# Ambipolar diffusion and decay time of an ion-ion afterglow

An ion-ion afterglow is a stage in the off period of a pulsed discharge in which the charge carriers are positive and negative ions, with no electrons and no power input. An electric field couples the two species, so that they diffuse to the walls with one common coefficient $D$. Between absorbing plates a distance $L$ apart, their density decays with the fundamental time constant $L^2/(\pi^2 D)$. Both results follow from particle and momentum conservation under the premises below.

## 1. Conventions and premises

Units are SI. The elementary charge $e$ is positive, $k_B$ is Boltzmann's constant and $\varepsilon_0$ is the vacuum permittivity. Subscripts $+$ and $-$ label the two ion species, with masses $m_\pm$, densities $n_\pm$, mean velocities $u_\pm$ and particle fluxes $\Gamma_\pm=n_\pm u_\pm$. Velocities, fluxes and the electric field $E$ count as positive along $+x$. Both mobilities are positive numbers, and the sign of the charge is written out. Where a double sign appears, the upper one belongs to the positive ion.

- **P1. Geometry and gas.** Two parallel plates stand at $x=0$ and $x=L$, and nothing varies along them. The gap holds an ideal gas at rest, with molecular mass $M$, pressure $p$, temperature $T$ and uniform density $N=p/(k_BT)$. There is no magnetic field.
- **P2. Species.** From $t=0$ onward there is one positive and one negative ion species, each singly charged, and there are no electrons. No ions are created, destroyed or converted in the volume.
- **P3. Transport.** Each species has an isotropic pressure $n_\pm k_BT_\pm$, with a uniform and constant temperature $T_\pm$. Its friction comes from elastic collisions with the gas, with a momentum-transfer rate coefficient $K_\pm$ that is independent of the collision speed. Ion inertia is omitted from the momentum balance.
- **P4. Quasineutrality.** In the transport equations the two densities are set equal, $n_+=n_-=n$.
- **P5. No net current.** The net electric current carried by the ions to each plate is zero.
- **P6. Absorbing plates.** The plates remove the ions that reach them and emit none. This is represented by the boundary condition $n(0,t)=n(L,t)=0$.

These premises define the range of validity. Section 7 derives the size of three terms that they omit.

## 2. The flux of each species

The first step is to express each flux through the density and the field. In an elastic collision with a gas molecule, the momentum of an ion changes by the reduced mass

$$m_{r\pm}=\frac{m_\pm M}{m_\pm+M}$$

times the change in relative velocity. Let $g$ be the relative speed and $\sigma_m(g)$ the momentum-transfer cross section. The ion then loses momentum at the rate $m_r N g\sigma_m$ times the relative velocity. By P3 the product $K=g\sigma_m$ is a constant, so it can be taken out of the average over ions and molecules. The average relative velocity is $u_\pm$, because the gas is at rest. The mean friction force on one ion is therefore $-\gamma_\pm u_\pm$, with the friction coefficient

$$\gamma_\pm=m_{r\pm}NK_\pm . \tag{1}$$

The momentum balance per unit volume contains the electric force, the pressure gradient and this friction:

$$m_\pm n_\pm\left(\frac{\partial u_\pm}{\partial t}+u_\pm\frac{\partial u_\pm}{\partial x}\right)=\pm e n_\pm E-k_BT_\pm\frac{\partial n_\pm}{\partial x}-\gamma_\pm n_\pm u_\pm . \tag{2}$$

The left side is the inertia, which P3 sets to zero. Dividing by $\gamma_\pm$ and solving for $n_\pm u_\pm$ gives the drift-diffusion fluxes

$$\Gamma_\pm=\pm\mu_\pm n_\pm E-D_\pm\frac{\partial n_\pm}{\partial x}, \tag{3}$$

in which the mobilities and the free diffusion coefficients are

$$\mu_\pm=\frac{e}{\gamma_\pm},\qquad D_\pm=\frac{k_BT_\pm}{\gamma_\pm}=\frac{k_BT_\pm}{e}\,\mu_\pm . \tag{4}$$

The last equality is the Einstein relation. By P1 and P3, all four coefficients are independent of position and time.

With no sources or sinks in the volume (P2), each species also obeys the continuity equation

$$\frac{\partial n_\pm}{\partial t}+\frac{\partial\Gamma_\pm}{\partial x}=0 . \tag{5}$$

## 3. The ambipolar field

Set $n_+=n_-=n$ in the two equations (5) and subtract one from the other. The time derivatives cancel, leaving

$$\frac{\partial}{\partial x}\left(\Gamma_+-\Gamma_-\right)=0 .$$

The current density $e(\Gamma_+-\Gamma_-)$ is thus the same at every position. It is zero at the plates by P5, so it is zero throughout the gap:

$$\Gamma_+=\Gamma_-\equiv\Gamma . \tag{6}$$

This equality of fluxes is the meaning of the word *ambipolar*. It took two premises: quasineutrality makes the current uniform, and the condition at the plates makes it vanish.

Inserting the fluxes (3) into (6) gives an equation for the field,

$$\mu_+nE-D_+\frac{\partial n}{\partial x}=-\mu_-nE-D_-\frac{\partial n}{\partial x}.$$

Collect the field terms on the left and the gradient terms on the right:

$$(\mu_++\mu_-)\,nE=(D_+-D_-)\frac{\partial n}{\partial x}.$$

Wherever $n>0$, the field is therefore

$$E=V_a\,\frac{1}{n}\frac{\partial n}{\partial x},\qquad V_a=\frac{D_+-D_-}{\mu_++\mu_-}. \tag{7}$$

The constant $V_a$ has the dimension of a voltage and sets the scale of the ambipolar field.

To read the sign, suppose that the positive ions diffuse faster, so that $D_+>D_-$ and $V_a>0$. The field then points up the density gradient, from the plates toward the dense part of the plasma. It holds the positive ions back and pushes the negative ions outward, until the two fluxes match. For $D_->D_+$ the field reverses. For $D_+=D_-$ the fluxes match without help, and the field is zero.

## 4. The ambipolar diffusion coefficient

Substitute the field (7) into the flux of the positive ions:

$$\Gamma=\left[\frac{\mu_+(D_+-D_-)}{\mu_++\mu_-}-D_+\right]\frac{\partial n}{\partial x}.$$

Over the common denominator $\mu_++\mu_-$, the numerator of the bracket is

$$\mu_+D_+-\mu_+D_--\mu_+D_+-\mu_-D_+=-(\mu_+D_-+\mu_-D_+).$$

The common flux thus has the form of Fick's law,

$$\Gamma=-D\frac{\partial n}{\partial x},\qquad \boxed{D=\frac{\mu_+D_-+\mu_-D_+}{\mu_++\mu_-}} \tag{8}$$

The expression for $D$ is unchanged when the labels $+$ and $-$ are exchanged, and starting from the flux of the negative ions gives the same result. It is a weighted mean of $D_+$ and $D_-$, with positive weights that add to one, so it lies between them. Each free diffusion coefficient is weighted by the mobility of the *other* species. The less mobile ion therefore carries the larger weight.

Inserting (4) and multiplying numerator and denominator by $\gamma_+\gamma_-/e$ gives a second form:

$$D=\frac{k_B(T_++T_-)}{\gamma_++\gamma_-}. \tag{9}$$

This form can also be read from the momentum balances (2). When they are added, with equal densities and equal velocities and without inertia, the electric forces cancel. The sum of the two pressure gradients then drives the pair of species against the sum of the two frictions.

Finally, put (8) into the continuity equation (5). Since $D$ is uniform, the coupled problem of two species and a field reduces to one linear diffusion equation:

$$\frac{\partial n}{\partial t}=D\,\frac{\partial^2n}{\partial x^2}. \tag{10}$$

## 5. Why there is no hot-electron enhancement

Take both ion species to be at the gas temperature, $T_+=T_-=T$. By (4), the ratio $D_\pm/\mu_\pm$ is then $k_BT/e$ for both, and (8) and (7) become

$$D=\frac{2D_+D_-}{D_++D_-},\qquad V_a=\frac{k_BT}{e}\,\frac{\mu_+-\mu_-}{\mu_++\mu_-}. \tag{11}$$

The ambipolar coefficient is now the harmonic mean of the free coefficients. Call the smaller of these $D_s$ and the larger $D_l$. The fraction $D_l/(D_s+D_l)$ is at least $1/2$ and less than 1, so

$$D_s\le D<2D_s .$$

However mobile the faster ion is, it cannot double the diffusion rate of the slower one. Likewise, the magnitude of $V_a$ stays below the thermal voltage $k_BT/e$.

The negative carrier enters (7) and (8) through its mobility and its temperature. The same algebra therefore applies to a plasma of positive ions and electrons that has fluxes of the form (3) and obeys P4 and P5. Give the electrons a mobility $\mu_e$, a temperature $T_e$ and the diffusion coefficient $\mu_ek_BT_e/e$. Equation (8) then yields

$$D_{ei}=D_+\left(1+\frac{T_e}{T_+}\right)\frac{\mu_e}{\mu_++\mu_e}\;\longrightarrow\;D_+\left(1+\frac{T_e}{T_+}\right) \tag{12}$$

in the limit $\mu_e/\mu_+\to\infty$. In the same limit, (7) gives $V_a\to-k_BT_e/e$. The field that holds the electrons back is set by their temperature, and it drives the positive ions outward.

The factor $1+T_e/T_+$ in (12) is the hot-electron enhancement. In the terms of (9), the electrons add their pressure to the driving force while, in this limit, adding no friction. A negative ion at the gas temperature adds the same pressure as the positive ion and brings its own friction. The electron temperature appears nowhere in (11).

## 6. Decay between absorbing plates

### The modes

Equation (10) is to be solved with the boundary condition P6. Look for solutions of the product form $n=X(x)\,f(t)$. Substituting and dividing by $DXf$ gives

$$\frac{1}{Df}\frac{df}{dt}=\frac{1}{X}\frac{d^2X}{dx^2}=-\lambda .$$

The first expression does not depend on $x$ and the second does not depend on $t$, so $\lambda$ is a constant. Multiply $X''=-\lambda X$ by $X$ and integrate by parts. The boundary term vanishes by P6, which leaves

$$\lambda\int_0^LX^2\,dx=\int_0^L(X')^2\,dx .$$

A profile that vanishes at the plates and is not zero everywhere has a nonzero slope somewhere, so $\lambda>0$. The solutions are then combinations of $\sin(\sqrt\lambda\,x)$ and $\cos(\sqrt\lambda\,x)$. The condition at $x=0$ removes the cosine, and the condition at $x=L$ requires $\sqrt\lambda\,L=j\pi$ with $j=1,2,3,\dots$

The time factor of mode $j$ is $f=\exp(-j^2\pi^2Dt/L^2)$. The slowest mode is the fundamental, $j=1$, and its decay time is

$$\boxed{\tau=\frac{L^2}{\pi^2D}} \tag{13}$$

Here $L$ is the full distance between the plates, and $\tau$ is the time in which the amplitude falls by the factor $\exp(-1)$.

### An arbitrary starting profile

Because (10) is linear, modes can be added. By Fourier's theorem, any square-integrable starting profile can be expanded in these sines, so the solution is

$$n(x,t)=\sum_{j=1}^{\infty}a_j\sin\frac{j\pi x}{L}\,\exp\left(-\frac{j^2t}{\tau}\right),\qquad a_j=\frac{2}{L}\int_0^Ln(x,0)\sin\frac{j\pi x}{L}\,dx . \tag{14}$$

A density is not negative, and $\sin(\pi x/L)$ is positive inside the gap. Hence $a_1>0$ for any starting profile that contains ions. All other modes decay at least four times as fast, so the profile tends to a half sine wave that decays with the time constant $\tau$.

For a uniform start, $n(x,0)=n_u$, the integral in (14) gives $a_j=4n_u/(j\pi)$ for odd $j$ and zero for even $j$. The average of an odd mode $\sin(j\pi x/L)$ over the gap is $2/(j\pi)$, so the mean density is

$$\bar n(t)=\frac{8n_u}{\pi^2}\sum_{j\ \mathrm{odd}}\frac{1}{j^2}\exp\left(-\frac{j^2t}{\tau}\right).$$

The sum of $1/j^2$ over odd $j$ is $\pi^2/8$, and $j^2-1\ge8$ for $j\ge3$. The higher modes together therefore contribute at most $(\pi^2/8-1)\exp(-8t/\tau)$ times the fundamental term. At $t=\tau/2$ this bound is 0.43 percent.

### Flux to the plates

Write the fundamental mode as

$$n=n_c(t)\sin qx,\qquad q=\frac{\pi}{L},\qquad n_c(t)=n_0\exp(-t/\tau), \tag{15}$$

where $n_c$ is the density at the midplane and $n_0$ its starting value. By (8), each plate receives, of each species, a flux of magnitude

$$\Gamma_w(t)=\frac{\pi D}{L}\,n_c(t). \tag{16}$$

Integrated over all time and summed over both plates, this flux is $2\pi Dn_0\tau/L=2n_0L/\pi$. That equals the starting number of ions of one species per unit area, $\int_0^Ln_0\sin qx\,dx$, so every ion is accounted for. If the ion-ion stage starts in the fundamental mode, the fraction $\exp(-t/\tau)$ of the ions remains in the gap after a time $t$.

### Dependence on the reactor settings

For ions at the gas temperature, combining (1), (9) and (13) with $N=p/(k_BT)$ gives

$$\tau=\frac{pL^2\,(m_{r+}K_++m_{r-}K_-)}{2\pi^2(k_BT)^2}. \tag{17}$$

At fixed temperature and rate coefficients, doubling the pressure doubles the decay time, and doubling the gap multiplies it by four. The ion density does not enter.

## 7. The size of the omitted terms

Each of the following terms is evaluated on the fundamental mode (15) and compared with a term that was kept.

**Space charge.** By (7), the field of this mode is $E=V_aq\cot qx$. Gauss's law gives the density difference needed to produce it:

$$n_+-n_-=\frac{\varepsilon_0}{e}\frac{\partial E}{\partial x}=-\frac{\varepsilon_0V_aq^2}{e\sin^2qx}.$$

Relative to the density itself, this is

$$\frac{|n_+-n_-|}{n}=\frac{\delta}{\sin^3qx},\qquad \delta=\frac{\varepsilon_0|V_a|q^2}{e\,n_c}. \tag{18}$$

Choose a tolerance $\eta>\delta$. The imbalance is below $\eta$ at all points farther from both plates than

$$x_\eta=\frac{L}{\pi}\arcsin\left[\left(\frac{\delta}{\eta}\right)^{1/3}\right]. \tag{19}$$

The solution meets P4 to this tolerance in the interior, and it exceeds the tolerance in a layer of width $x_\eta$ at each plate. As $n_c$ decays, $\delta$ grows in proportion to $\exp(t/\tau)$. Starting from $\delta_0$, it reaches $\eta$ at the time $\tau\ln(\eta/\delta_0)$, when the two layers meet at the midplane.

**Inertia.** Both species move with the velocity $u=\Gamma/n=-Dq\cot qx$. This does not depend on time, and its gradient is $\partial u/\partial x=1/(\tau\sin^2qx)$. The ratio of the inertial term to the friction term in (2) is therefore

$$\frac{m_\pm}{\gamma_\pm}\frac{\partial u}{\partial x}=\frac{m_\pm/\gamma_\pm}{\tau\sin^2qx}. \tag{20}$$

It compares the momentum relaxation time $m_\pm/\gamma_\pm$ with the decay time.

**Recombination.** Suppose that, contrary to P2, ions recombine in pairs at the rate $K_rn^2$ per unit volume. The same loss enters both equations (5) and cancels in their difference. Equations (6) to (8) are thus unchanged, and (10) gains the term $-K_rn^2$ on its right side.

Multiply that equation by $(2/L)\sin qx$ and integrate over the gap, using $\int_0^L\sin^3qx\,dx=4L/(3\pi)$. At an instant when the profile is a half sine wave, the amplitude $n_c$ of the fundamental mode changes at the rate

$$\frac{dn_c}{dt}=-\frac{n_c}{\tau}(1+\rho),\qquad \rho=\frac{8}{3\pi}K_rn_c\tau . \tag{21}$$

The number $\rho$ is the ratio of recombination loss to diffusion loss for this mode. The two are equal at the density $n_*=3\pi/(8K_r\tau)$, and diffusion is the larger loss below it.

## 8. Numerical illustration: SF₅⁺ and SF₆⁻ in SF₆

Consider a model afterglow of SF₅⁺ and SF₆⁻ ions in SF₆ at 200 mTorr, or 26.7 Pa. The gas and both ion species are at 300 K, and the plates are 2 cm apart. The masses are taken as 127 amu for SF₅⁺, 146 amu for SF₆⁻ and 146 amu for SF₆. The afterglow starts in the fundamental mode with $n_0=$ 10⁸ cm⁻³.

The momentum-transfer rate coefficients are assumed model parameters: $K_+=$ 8 × 10⁻¹⁰ cm³/s and $K_-=$ 10⁻⁹ cm³/s. The results that follow from them belong to this model and are not measured properties of SF₆.

**Transport coefficients.** The gas density is $N=$ 6.44 × 10¹⁵ cm⁻³, and the thermal voltage is $k_BT/e=$ 25.9 mV. Equations (1) and (4) give:

| Quantity | SF₅⁺ | SF₆⁻ |
|---|---|---|
| Reduced mass (amu) | 67.9 | 73 |
| Mobility (cm² V⁻¹ s⁻¹) | 2760 | 2050 |
| Free diffusion coefficient (cm²/s) | 71.3 | 53.1 |
| Momentum relaxation time (ns) | 363 | 311 |

Equation (8) gives $D=$ 60.9 cm²/s, between the two free values. From (7), $V_a=$ 3.79 mV. It is positive, so in this model the field holds back SF₅⁺ and pushes SF₆⁻ toward the plates.

**Decay.** Equation (13) gives the fundamental decay time, $\tau=$ **6.66 ms**. By (16), each plate initially receives 9.56 × 10⁹ ions of each species per cm² and second. After 1 ms of the ion-ion stage, 86.1 percent of the ions remain. The density falls to one tenth in $\tau\ln10=$ 15.3 ms.

**Omitted terms.** At the start, the relative charge imbalance (18) at the midplane is $\delta_0=$ 5.2 × 10⁻⁵. For a tolerance $\eta=$ 0.01, equation (19) gives $x_\eta=$ 1.1 mm. Farther than this from the plates, the inertia ratio (20) is at most 0.0018 for either species. The imbalance at the midplane reaches the tolerance after 35.1 ms, which is later than the tenfold decay. With an assumed recombination coefficient $K_r=$ 10⁻⁷ cm³/s, equation (21) gives a starting ratio $\rho=$ 0.057. Recombination would match diffusion at $n_*=$ 1.8 × 10⁹ cm⁻³, more than ten times the starting density.

**Comparison with hot electrons.** Replace the negative ions by electrons with an assumed constant $k_BT_e=$ 3 eV, keeping the same gap and the same positive-ion coefficients. With $|V_a|=k_BT_e/e$, the midplane imbalance (18) is below $\eta$ for $n_c$ above 4.1 × 10⁸ cm⁻³, a density higher than the $n_0$ of the ion-ion example. For an electron-ion plasma dense enough to obey P4, the limit in (12) gives $D_{ei}=$ 8350 cm²/s, and (13) gives a decay time of 0.0486 ms. The model ion-ion afterglow decays 137 times more slowly. This ratio equals $D_{ei}/D$, the product of the enhancement $1+T_e/T_+=$ 117 and the factor $D_+/D=$ 1.17, which comes from the lower mobility of the negative ion.

Both curves of $D$ against $\mu_-/\mu_+$ level off once the negative carrier is much more mobile than the positive ion, at a height set by the carrier's temperature. They show (8) with $D_+=$ 71.3 cm²/s and $T_+=$ 300 K held fixed, for a negative carrier at the gas temperature and for one with $k_BT_e=$ 3 eV. The first, on which the model afterglow lies at $\mu_-/\mu_+=$ 0.74, never exceeds $2D_+$, while the second approaches 117 times $D_+$, so high mobility alone does not produce the fast decay of the electron-ion plasma.

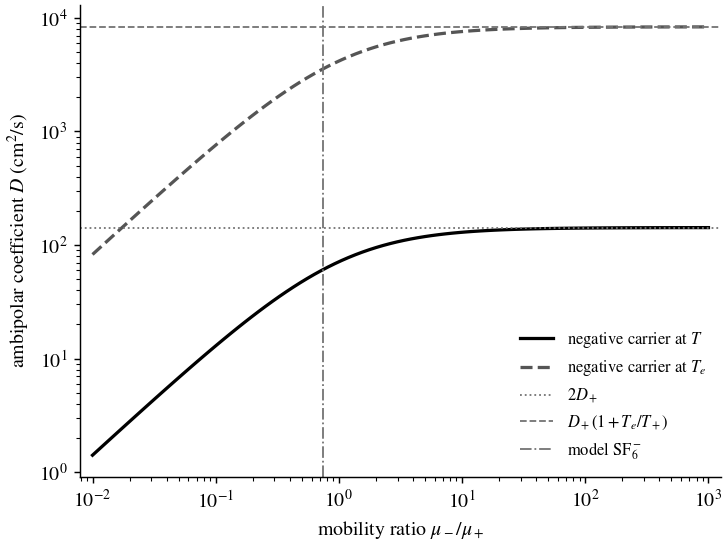

